# Weibull slope against oxide thickness in the cell model

The cell model divides a gate dielectric into small cells that become defective at random under electrical stress. Breakdown occurs when defective cells fill a column from one electrode to the other. For independent cells with defect probability $(t/\tau)^\alpha$, the breakdown time approaches a Weibull distribution with slope

$$
\beta=\frac{\alpha\,t_{\rm ox}}{a_0}.
$$

The derivation gives the distribution for a finite number of columns, then its Weibull limit with error bounds.

## 1. Premises and conventions

**Geometry.** The dielectric has thickness $t_{\rm ox}$ and area $A$. It is divided into cubic cells of edge $a_0$, where $a_0$ denotes the cell edge and not the Bohr radius. The cells form

$$
N=\frac{A}{a_0^2}\quad\text{columns of}\quad n=\frac{t_{\rm ox}}{a_0}\quad\text{cells each},
$$

and both $N$ and $n$ are positive integers.

**Defect generation.** The stress is constant and starts at $t=0$. A cell that has become defective stays defective. The times at which the cells become defective are independent and share the distribution function

$$
\lambda(t)=\left(\frac{t}{\tau}\right)^{\alpha}\quad(0\le t\le\tau),\qquad \lambda(t)=1\quad(t>\tau),
$$

with $\alpha>0$ and $\tau>0$. The function $\lambda$ is called the cell occupancy. The parameters $\alpha$, $\tau$ and $a_0$ do not depend on $t_{\rm ox}$ or $A$.

**Breakdown criterion.** A column conducts when all its $n$ cells are defective. The dielectric breaks down when the first column conducts. Connections between cells of different columns do not count as a breakdown path.

**Weibull convention.** A Weibull distribution with slope $\beta$ and characteristic time $\eta$ has the distribution function

$$
F_{\rm W}(t)=1-\exp\!\left[-\left(\frac{t}{\eta}\right)^{\beta}\right].
$$

For a general distribution function $F$, define the cumulative hazard $H$ and the Weibull ordinate $W$ by

$$
H(t)=-\ln[1-F(t)],\qquad W(t)=\ln H(t).
$$

All logarithms are natural. For $F=F_{\rm W}$ these definitions give $W=\beta\ln(t/\eta)$, a straight line of slope $\beta$ against $\ln t$.

## 2. From one cell to the whole dielectric

Let $T_{ij}$ be the time at which cell $i$ of column $j$ becomes defective. The column conducts once its last cell has become defective, and the dielectric fails with its first conducting column. The breakdown time is therefore

$$
T_{\rm BD}=\min_{1\le j\le N}\;\max_{1\le i\le n}T_{ij}.
$$

The maximum in one column is at most $t$ if and only if every cell in that column is defective by $t$. Independence turns the probability of this joint event into a product:

$$
q(t)=\prod_{i=1}^{n}\lambda(t)=\lambda(t)^n=\left(\frac{t}{\tau}\right)^{\alpha n}\qquad(0\le t\le\tau).
$$

The dielectric survives beyond $t$ if and only if no column conducts by $t$. Different columns contain different cells, so their conduction times are independent. Each column survives with probability $1-q$, and hence

$$
1-F(t)=[1-q(t)]^N,
\qquad
F(t)=1-\left[1-\left(\frac{t}{\tau}\right)^{\alpha n}\right]^N .
$$

This is the distribution function of the model for finite $N$ and $0\le t\le\tau$. For $t>\tau$ every cell is defective and $F=1$.

Two columns of two cells provide a direct check by counting. All four cells are defective with probability $\lambda^4$. Each of the four states with three defective cells contains one complete column. Of the six states with two defective cells, two contain a complete column. States with fewer defective cells contain none. The sum is

$$
\lambda^4+4\lambda^3(1-\lambda)+2\lambda^2(1-\lambda)^2
=2\lambda^2-\lambda^4
=1-(1-\lambda^2)^2,
$$

in agreement with the general formula for $n=N=2$.

## 3. The Weibull form

For $0<t<\tau$ the cumulative hazard is

$$
H(t)=-N\ln[1-q(t)].
$$

The logarithm has the integral form

$$
-\ln(1-q)=\int_0^q\frac{du}{1-u}.
$$

On the interval of integration the integrand lies between $1$ and $1/(1-q)$. Multiplying these limits by the length $q$ of the interval gives

$$
q\le-\ln(1-q)\le\frac{q}{1-q}\qquad(0\le q<1).
$$

Multiplication by $N$ yields

$$
Nq(t)\le H(t)\le\frac{Nq(t)}{1-q(t)}.
$$

The lower bound is a power of time. Define

$$
\beta=\alpha n=\frac{\alpha t_{\rm ox}}{a_0},
\qquad
\eta=\tau N^{-1/\beta}.
$$

Since $\eta^\beta=\tau^\beta/N$,

$$
Nq(t)=N\left(\frac{t}{\tau}\right)^\beta
=\left(\frac{t}{\eta}\right)^\beta .
$$

Taking logarithms of the bounds on $H$ and subtracting $\beta\ln(t/\eta)$ gives

$$
0\le W(t)-\beta\ln\frac{t}{\eta}\le-\ln[1-q(t)].
$$

The vertical distance between the model's Weibull plot and the straight line thus tends to zero as $q\to0$. Because $n\ge1$ and $0\le\lambda\le1$, the column probability obeys $q=\lambda^n\le\lambda$. Low cell occupancy therefore implies a low column probability, and the Weibull form follows:

$$
F(t)\simeq1-\exp\!\left[-\left(\frac{t}{\eta}\right)^{\alpha t_{\rm ox}/a_0}\right]
\qquad(\lambda\ll1).
$$

## 4. Convergence of the whole distribution

The characteristic time itself depends on $N$. The limit of many columns is therefore taken at fixed scaled time $x=t/\eta$ and fixed $n$. With $q=x^\beta/N$, the finite-$N$ distribution becomes

$$
F(\eta x)=1-\left(1-\frac{x^\beta}{N}\right)^N
\;\longrightarrow\;
1-e^{-x^\beta}
\qquad(N\to\infty).
$$

The occupancy at the characteristic time is

$$
\lambda(\eta)=\left(\frac{\eta}{\tau}\right)^\alpha
=N^{-\alpha/\beta}=N^{-1/n}.
$$

It tends to zero in this limit, so the limit also satisfies the low-occupancy condition.

A uniform error bound follows from the inequalities of Section 3. Set $y=Nq=(t/\eta)^\beta$. For $0\le t<\tau$, the upper bound on $H$ can be written as

$$
H\le\frac{y}{1-q}=y+\frac{yq}{1-q}.
$$

Together with $H\ge y$ and $1-e^{-z}\le z$ for $z\ge0$, this gives

$$
0\le F-F_{\rm W}
=e^{-y}-e^{-H}
\le e^{-y}\frac{yq}{1-q}
=\frac{y^2e^{-y}}{N(1-q)}.
$$

The derivative of $y^2e^{-y}$ is $y(2-y)e^{-y}$, so its maximum for $y\ge0$ is $4e^{-2}$ at $y=2$. There are two cases.

- If $q\le1/2$, then $1/(1-q)\le2$ and the difference is at most $8e^{-2}/N$.
- If $q>1/2$, or if $t\ge\tau$, then $F-F_{\rm W}\le1-F_{\rm W}\le e^{-N/2}$. The function $Ne^{-N/2}$ has its maximum $2/e$ at $N=2$, so $e^{-N/2}\le2/(eN)$. Since $e<4$, this is smaller than $8e^{-2}/N$.

Both cases together establish

$$
0\le F(t)-F_{\rm W}(t)\le\frac{8e^{-2}}{N}
\qquad\text{for all }t\ge0.
$$

This bounds the absolute error in the failed fraction. The relative accuracy of early failure times is treated in Section 6.

## 5. The local slope

Closeness of two curves does not by itself imply closeness of their slopes. The slope of the Weibull plot is therefore computed directly. From $q=(t/\tau)^\beta$,

$$
\frac{dq}{d\ln t}=\beta q.
$$

Differentiation of $W=\ln N+\ln[-\ln(1-q)]$ by the chain rule gives the local slope

$$
b(t)=\frac{dW}{d\ln t}
=\beta\,\frac{q}{(1-q)[-\ln(1-q)]}.
$$

The upper bound $-\ln(1-q)\le q/(1-q)$ shows that the fraction is at least $1$. The lower bound $-\ln(1-q)\ge q$ shows that it is at most $1/(1-q)$. Consequently

$$
\beta\le b(t)\le\frac{\beta}{1-q(t)}
\qquad(0<t<\tau).
$$

The local slope tends to $\beta$ as $q\to0$. At $t=\eta$ and for $N>1$, where $q=1/N$, its relative excess over $\beta$ is at most

$$
\frac{1}{1-1/N}-1=\frac{1}{N-1}.
$$

## 6. Thickness, area and failure quantiles

At fixed $\alpha$ and $a_0$, the slope is proportional to thickness. The permitted thicknesses are integer multiples of $a_0$. Adding one layer of cells changes the slope by

$$
\Delta\beta=\alpha(n+1)-\alpha n=\alpha.
$$

The factor $n$ originates in the joint requirement that all cells in a column be defective. The number of columns $N$ multiplies the hazard in the Weibull limit. It shifts $W$ by $\ln N$ and leaves $\beta$ unchanged. At fixed thickness, two areas $A_1$ and $A_2$ therefore have characteristic times related by

$$
\frac{\eta_2}{\eta_1}=\left(\frac{A_1}{A_2}\right)^{1/\beta}.
$$

Let $t_F$ be the time at which a fraction $F$ of nominally identical dielectrics has failed, with $0<F<1$, and set $h=-\ln(1-F)$. The finite-$N$ distribution gives $-N\ln(1-q)=h$, so $q=1-e^{-h/N}$ and

$$
t_F=\tau\left(1-e^{-h/N}\right)^{1/\beta}.
$$

The Weibull form gives

$$
t_F^{\rm W}=\eta h^{1/\beta}
=\tau\left(\frac{h}{N}\right)^{a_0/(\alpha t_{\rm ox})}.
$$

To compare the two, write $1-e^{-z}=\int_0^z e^{-u}du$ with $z=h/N$. The integrand lies between $e^{-z}$ and $1$, so $ze^{-z}\le1-e^{-z}\le z$. Raising this to the power $1/\beta$ and dividing by $z^{1/\beta}$ gives

$$
e^{-h/(N\beta)}\le\frac{t_F}{t_F^{\rm W}}\le1.
$$

The ratio tends to $1$ as $F\to0$ at fixed $N$. The Weibull expression therefore also describes the early-failure tail of this model.

## 7. Occupancy from a defect count

The power law can instead describe the mean number of defects in a cell. This changes the defect-generation premise and shows a separate role of low cell occupancy. Let the defect counts in different cells be independent Poisson variables with mean

$$
m(t)=\left(\frac{t}{\tau}\right)^\alpha\qquad(t\ge0),
$$

and call a cell defective if it contains at least one defect. Defects remain once formed. The probability of no defect is $e^{-m}$, so the occupancy is now

$$
\lambda_{\rm c}(t)=1-e^{-m(t)}.
$$

The column probability is $q_{\rm c}=\lambda_{\rm c}^n$. Since $dm/d\ln t=\alpha m$,

$$
\frac{d\ln q_{\rm c}}{d\ln t}
=n\frac{\alpha m e^{-m}}{1-e^{-m}}
=\beta\frac{m}{e^m-1}.
$$

The survival formula for independent columns is unchanged apart from replacing $q$ by $q_{\rm c}$. The chain rule gives

$$
b_{\rm c}(t)=\beta\,\frac{m}{e^m-1}\,
\frac{q_{\rm c}}{(1-q_{\rm c})[-\ln(1-q_{\rm c})]}.
$$

From $e^m-1=\int_0^m e^u\,du$ it follows that $m\le e^m-1\le me^m$. The first fraction therefore lies between $e^{-m}=1-\lambda_{\rm c}$ and $1$. The second lies between $1$ and $1/(1-q_{\rm c})$, as in Section 5. Hence

$$
\beta(1-\lambda_{\rm c})\le b_{\rm c}
\le\frac{\beta}{1-q_{\rm c}}.
$$

Low occupancy again gives $b_{\rm c}\to\beta$. In this version a low column probability alone does not suffice for the slope $\beta$, because the factor $m/(e^m-1)$ depends on the occupancy of the individual cell.

The scale is also the same in the limit of many columns. At $t=\eta x$ with fixed $x$ and $n$, the mean count is $m=N^{-1/n}x^\alpha$, which tends to zero. Then

$$
Nq_{\rm c}=x^\beta\left(\frac{1-e^{-m}}{m}\right)^n
\longrightarrow x^\beta,
$$

and the survival probability tends to $e^{-x^\beta}$.

## 8. Illustration: a 2.5 nm nitrided SiON gate dielectric

Consider a model of a nitrided SiON gate dielectric of thickness 2.5 nm and square area with an edge of 1000 nm. The assumed cell edge is $a_0=$ 0.5 nm, the assumed generation exponent is $\alpha=$ 0.3, and the assumed time scale under the constant stress is $\tau=$ 10⁹ s. The results belong to this parameter set and are not measured properties of SiON.

The geometry gives $n=$ 5 cells per column and $N=$ 4 × 10⁶ columns. The Weibull slope is

$$
\beta=\frac{\alpha t_{\rm ox}}{a_0},
$$

with the value 1.50. The remaining quantities follow from the formulas above:

| Quantity | Value |
|---|---:|
| Characteristic time $\eta$ | 3.97 × 10⁴ s |
| Cell occupancy $\lambda(\eta)$ | 0.0478 |
| Bound on $F-F_{\rm W}$ | 2.71 × 10⁻⁷ |
| Bound on relative slope excess at $\eta$ | 2.50 × 10⁻⁷ |
| Weibull time to a failed fraction of 0.0001 | 85.5 s |

The occupancy at the characteristic time is below one tenth. If the same power law is read as a mean defect count, the local slope at $t=\eta$ is 1.46, which is smaller than $\beta$ as a result of the finite cell occupancy.

The Weibull ordinate $W=\beta\ln(t/\eta)$ of the limiting distribution is plotted against time for thicknesses of 2, 2.5 and 3 nm, with the area edge of 1000 nm, $a_0=$ 0.5 nm, $\alpha=$ 0.3 and $\tau=$ 10⁹ s held fixed. Each added layer of cells makes the line steeper and moves its crossing with $W=0$, which marks the characteristic time $\eta$, to later times.

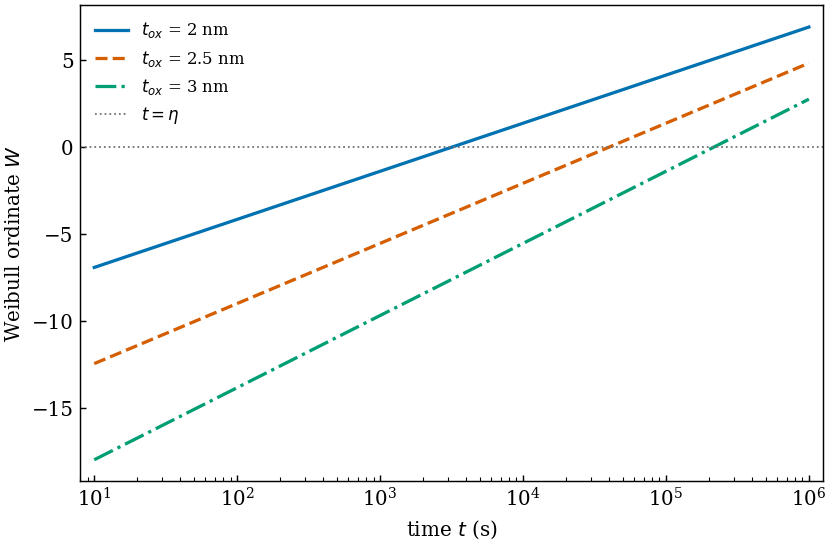

Removing one layer of cells, with the area and all assumed parameters unchanged, reduces the thickness to 2 nm and the slope to 1.20. The characteristic time then becomes 3150 s.